# Compound Poisson noise of the acid yield under electron-beam exposure

## Model, conventions and result

A beam of 100 keV electrons exposes a chemically amplified resist film of thickness $t$. Consider a block of the film with a square footprint of side $a$. The model lets $J$ electrons cross this block along straight lines parallel to the film normal, so that each electron travels a distance $t$ inside it. The number $J$ is fixed at first; its fluctuation is added in a later section.

Along its path an electron undergoes energy-loss events. Their mean free path $\lambda$ is held at its value for the incident energy throughout the film. The events of one electron form a Poisson process along its path with rate $1/\lambda$ per unit length, and different electrons act independently. One electron therefore causes on average

$$
\mu=\frac{t}{\lambda}
$$

events in the block, and all $J$ electrons together cause a random number $K$ of events with mean

$$
N=J\mu=\frac{Jt}{\lambda}.
$$

A sum of independent Poisson counts is a Poisson count, so

$$
P(K=k)=e^{-N}\frac{N^k}{k!},\qquad k=0,1,2,\dots
$$

An event here means an inelastic collision of a beam electron. The secondary electrons it releases may cause further collisions and acids at some distance; these belong to the same parent event and are not counted as new parents. The yield $X_i$ is the number of acids descended from event $i$. The yields are independent of each other and of the number and positions of the events, and they share the mean and variance

$$
\langle X_i\rangle=m>0,\qquad \operatorname{Var}X_i=s^2<\infty .
$$

Hence $\langle X_i^2\rangle=m^2+s^2$. The acid count assigned to the block is

$$
A=\sum_{i=1}^{K}X_i,\qquad A=0\ \text{if}\ K=0 .
$$

It counts acids by the location of their parent event. Angle brackets denote averages over repeated exposures, and the relative variance is the variance divided by the squared mean.

The result to be derived is

$$
\boxed{\;\langle A\rangle=Nm,\qquad \operatorname{Var}A=N(m^2+s^2),\qquad
\frac{\operatorname{Var}A}{\langle A\rangle^2}=\frac{1}{N}\left(1+\frac{s^2}{m^2}\right)\;}
$$

The first derivation starts from the probability law of the total event count. The second never uses that law: it cuts the electron paths into short slices and adds the variances of the slices.

## First derivation: conditioning on the number of events

**Step 1: average over the yields at fixed $K$.** Suppose that $K=k$. The acid count is then a sum of $k$ yields, and its mean is

$$
\langle A\mid K=k\rangle=km .
$$

The square of the sum contains $k$ diagonal terms $X_i^2$ and $k(k-1)$ ordered off-diagonal terms $X_iX_j$ with $i\ne j$. A diagonal term has mean $m^2+s^2$. An off-diagonal term has mean $m^2$, because the two yields are independent. Therefore

$$
\begin{aligned}
\langle A^2\mid K=k\rangle
&=k(m^2+s^2)+k(k-1)m^2\\
&=ks^2+k^2m^2 .
\end{aligned}
$$

**Step 2: find the moments of $K$.** The Poisson law gives the mean

$$
\langle K\rangle=\sum_{k=1}^{\infty}k\,e^{-N}\frac{N^k}{k!}
=N e^{-N}\sum_{k=1}^{\infty}\frac{N^{k-1}}{(k-1)!}=N .
$$

For the second moment it is convenient to average $k(k-1)$, which cancels two factors of the factorial:

$$
\langle K(K-1)\rangle=\sum_{k=2}^{\infty}k(k-1)e^{-N}\frac{N^k}{k!}
=N^2e^{-N}\sum_{k=2}^{\infty}\frac{N^{k-2}}{(k-2)!}=N^2 .
$$

Adding the mean gives

$$
\langle K^2\rangle=N^2+N .
$$

**Step 3: average over $K$.** The conditional moments of step 1 become

$$
\langle A\rangle=m\langle K\rangle=Nm
$$

and

$$
\langle A^2\rangle=s^2\langle K\rangle+m^2\langle K^2\rangle
=Ns^2+m^2(N^2+N).
$$

Subtracting the squared mean removes the term $N^2m^2$:

$$
\operatorname{Var}A=Ns^2+m^2(N^2+N)-N^2m^2=N(m^2+s^2).
$$

Division by $N^2m^2$ gives the relative variance in the box.

This route separates the variance into two parts. The part $Nm^2$ comes from the fluctuating number of parents, each of which carries $m$ acids on average. The part $Ns^2$ comes from the spread of the yield about that average.

## Second derivation: adding slices of the electron paths

**Step 1: cut the paths.** Lay the $J$ path segments end to end. They form a line of total length $Jt$, on which the expected number of events is $N$. Cut this line into $n$ equal slices. The expected number of events in a slice is

$$
h=\frac{N}{n}.
$$

Let $B_r$ be the number of acids descended from the events in slice $r$. Every event lies in one slice, apart from events on a cut, which have probability zero. Hence

$$
A=\sum_{r=1}^{n}B_r .
$$

**Step 2: find the moments of one slice.** The local properties of the process are these. A short slice contains one event with probability $h+o(h)$, where $o(h)$ denotes a quantity that vanishes faster than $h$ as $h\to0$. The possibility of two or more events contributes $o(h)$ to $\langle B_r^2\rangle$. Since $B_r$ is a non-negative integer, $B_r\le B_r^2$, and the same possibility contributes $o(h)$ to $\langle B_r\rangle$ as well. An empty slice contributes nothing to either moment. It follows that

$$
\langle B_r\rangle=mh+o(h),\qquad
\langle B_r^2\rangle=(m^2+s^2)h+o(h).
$$

The variance of one slice is

$$
\operatorname{Var}B_r=\langle B_r^2\rangle-\langle B_r\rangle^2
=(m^2+s^2)h-m^2h^2+o(h).
$$

The subtracted square is of second order in $h$. This is why the mean square of the yield, rather than its variance, sets the noise: to first order in $h$, the variance of a slice equals its second moment.

**Step 3: add the slices.** The means of the slices add, and so

$$
\langle A\rangle=n\left[m\frac{N}{n}+o\!\left(\frac1n\right)\right]
\longrightarrow Nm\qquad(n\to\infty).
$$

Disjoint slices are independent, so their variances add too:

$$
\begin{aligned}
\operatorname{Var}A
&=n\left[(m^2+s^2)\frac{N}{n}-m^2\frac{N^2}{n^2}+o\!\left(\frac1n\right)\right]\\
&=N(m^2+s^2)-\frac{m^2N^2}{n}+n\,o\!\left(\frac1n\right).
\end{aligned}
$$

The left-hand side does not depend on how finely the line is cut. The last two terms on the right vanish as $n\to\infty$, which leaves

$$
\operatorname{Var}A=N(m^2+s^2).
$$

Dividing by $\langle A\rangle^2=N^2m^2$ reproduces the relative variance. No probability for a total of $k$ events has entered.

## What each route assumes

### The route through the event count

The first derivation uses three premises:

1. The event count satisfies $\langle K\rangle=\operatorname{Var}K=N$.
2. At given $K$, every yield has mean $m$ and variance $s^2$.
3. At given $K$, any two yields are uncorrelated.

The Poisson law supplies the first premise, but the algebra uses no higher moment of $K$. The shape of the yield distribution does not enter beyond $m$ and $s^2$.

The route also shows what changes when a premise is relaxed. First let the count have mean $N$ and variance $FN$, with the other premises kept. Then $\langle K^2\rangle=N^2+FN$, and step 3 gives

$$
\operatorname{Var}A=N(Fm^2+s^2),\qquad
\frac{\operatorname{Var}A}{\langle A\rangle^2}=\frac1N\left(F+\frac{s^2}{m^2}\right).
$$

Next restore the Poisson count, but let any two yields have the covariance $c$, independent of $K$. Each off-diagonal term in step 1 then has mean $m^2+c$. The variance gains $c\langle K(K-1)\rangle=cN^2$, and

$$
\frac{\operatorname{Var}A}{\langle A\rangle^2}
=\frac1N\left(1+\frac{s^2}{m^2}\right)+\frac{c}{m^2}.
$$

A positive covariance arises if the mean yield of all events in a block is multiplied by a common random factor, for example through a model in which the acid-generator loading varies from block to block. At fixed $m$, $s^2$ and $c$, the last term does not fall as $N$ grows.

### The route through the slices

The second derivation uses four premises:

1. The acid counts of disjoint slices are uncorrelated, and equal slices have equal first and second moments.
2. A slice contains one event with probability $h+o(h)$.
3. Slices with two or more events contribute $o(h)$ to the second moment of the acid count.
4. Given that a slice contains one event, its yield has mean $m$ and variance $s^2$.

The third premise can be checked for the Poisson process of the model. With mean count $h$ in a slice, the contribution of two or more events is the full second moment minus the term for one event:

$$
\begin{aligned}
R(h)&=hs^2+(h^2+h)m^2-he^{-h}(m^2+s^2)\\
&=h^2m^2+h\left(1-e^{-h}\right)(m^2+s^2).
\end{aligned}
$$

Since $R(h)/h\to0$ as $h\to0$, the premise holds.

This route extends to a yield that depends on position along the path. Let $\nu$ be the expected number of events up to a given point on the line, and let $m(\nu)$ and $s^2(\nu)$ be continuous. If the remainders $o(h)$ are uniform along the line, the sums over slices become integrals:

$$
\langle A\rangle=\int_0^N m(\nu)\,d\nu,\qquad
\operatorname{Var}A=\int_0^N\left[m(\nu)^2+s^2(\nu)\right]d\nu .
$$

The variance is thus $N$ times the path average of the mean-square yield. The boxed result keeps its form if $m$ and $s^2$ are taken as the mean and variance of the yield of an event chosen at random along the line.

## Fluctuations of the beam current

The two derivations hold $J$ fixed. Now let the number of electrons crossing the block be a Poisson variable with mean $\bar J$, and redefine $N=\bar J\mu$. At given $J$ the event count has mean and variance $J\mu$. The law of total variance gives

$$
\operatorname{Var}K=\langle J\mu\rangle+\operatorname{Var}(J\mu)
=\bar J\mu+\bar J\mu^2=N(1+\mu).
$$

The event count is no longer a Poisson variable, because events of the same electron arrive together. Setting $F=1+\mu$ in the extended result of the first route gives

$$
\frac{\operatorname{Var}A}{\langle A\rangle^2}
=\frac1N\left(1+\mu+\frac{s^2}{m^2}\right)
=\frac1N\left(1+\frac{s^2}{m^2}\right)+\frac1{\bar J}.
$$

The boxed result is therefore the noise of the loss events and their yields at a given number of electrons, and random arrival adds $1/\bar J$.

The same expression follows by taking the electrons as parents. One electron then yields $M=\mu m$ acids on average, with variance $S^2=\mu(m^2+s^2)$ by the boxed result. A second application of that result, with $\bar J$ Poisson parents, gives

$$
\frac1{\bar J}\left(1+\frac{S^2}{M^2}\right)
=\frac1{\bar J}+\frac{1}{\bar J\mu}\left(1+\frac{s^2}{m^2}\right),
$$

in agreement with the preceding line.

## Three yield laws

Special yield laws show how the two sources of noise combine at fixed $J$.

- **Fixed yield.** If every event gives $m$ acids, then $s^2=0$ and the relative variance is $1/N$. Multiplying every parent by the same number leaves its relative noise unchanged.
- **At most one acid.** If an event gives one acid with probability $m\le1$ and none otherwise, then $s^2=m(1-m)$. The variance becomes $Nm$, equal to the mean acid count.
- **Poisson yield.** If the yield is a Poisson variable, then $s^2=m$. The relative variance is $1/N+1/(Nm)$, the sum of the inverse mean event count and the inverse mean acid count.

## Worked example

Take a block with $a=10$ nm and $t=30$ nm, crossed by $J=600$ electrons. The corresponding charge per area is $Je/a^2=0.961$ C/m², where $e$ is the elementary charge. The model assumes a mean free path $\lambda=150$ nm between energy-loss events. It also assumes that an event gives 0, 1, 2 or 3 acids with probabilities 0.3, 0.4, 0.2 and 0.1. The numbers that follow belong to this model resist.

Each electron causes $\mu=0.200$ events on average, so $N=120$. The yield distribution has

$$
m=1.10,\qquad m^2+s^2=2.10,\qquad s^2=0.890.
$$

The mean acid count is $Nm=132$. Its variance is

$$
Nm^2+Ns^2=145+107=252,
$$

which corresponds to a standard deviation of 15.9 acids. The relative standard deviation is 0.120, whereas the event count alone has 0.0913. If the electrons arrive at random with mean $\bar J=600$, the relative standard deviation of the acid count rises to 0.127.

At fixed charge per area and thickness, $J$ and $N$ are proportional to $a^2$. The relative standard deviation is then proportional to $1/a$, with or without the arrival noise:

| Side $a$ (nm) | Electrons $J$ or $\bar J$ | Events $N$ | Mean acids | Relative standard deviation, fixed $J$ | Relative standard deviation, Poisson $J$ |
|---:|---:|---:|---:|---:|---:|
| 5 | 150 | 30 | 33 | 0.241 | 0.254 |
| 10 | 600 | 120 | 132 | 0.120 | 0.127 |
| 20 | 2400 | 480 | 528 | 0.0601 | 0.0635 |

Halving the side divides the number of parents by four and doubles the relative noise. The factor $1+s^2/m^2=1.74$ is the same in every row, because it depends on the yield distribution and not on the size of the block.

The plot below varies the film thickness instead, with $J$ or $\bar J$ held at 600, $\lambda$ at 150 nm and the yield distribution unchanged. At fixed $J$ the relative standard deviation keeps falling as $1/\sqrt t$, whereas with random arrival it levels off towards $1/\sqrt{\bar J}=0.0408$. The fixed-$J$ curve crosses this level at $t=\lambda(1+s^2/m^2)=260$ nm, where the loss events with their yields and the random arrival contribute equally to the variance.

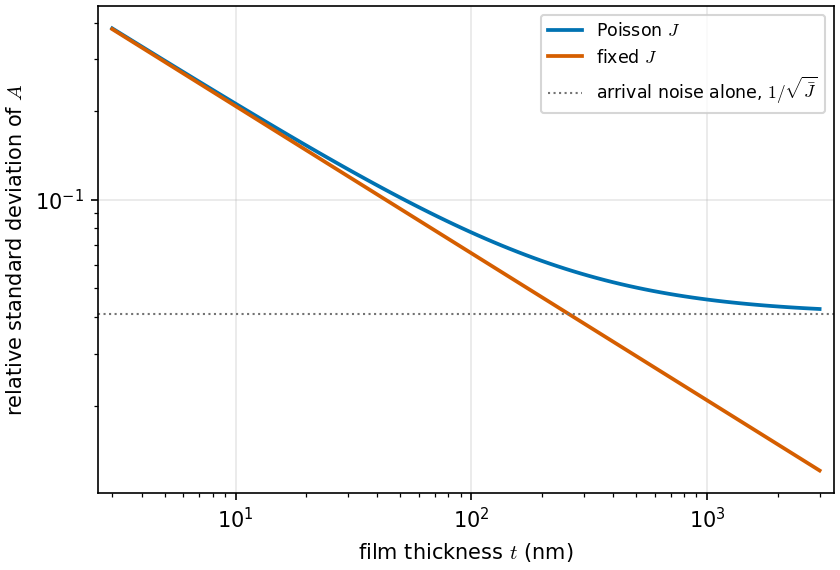

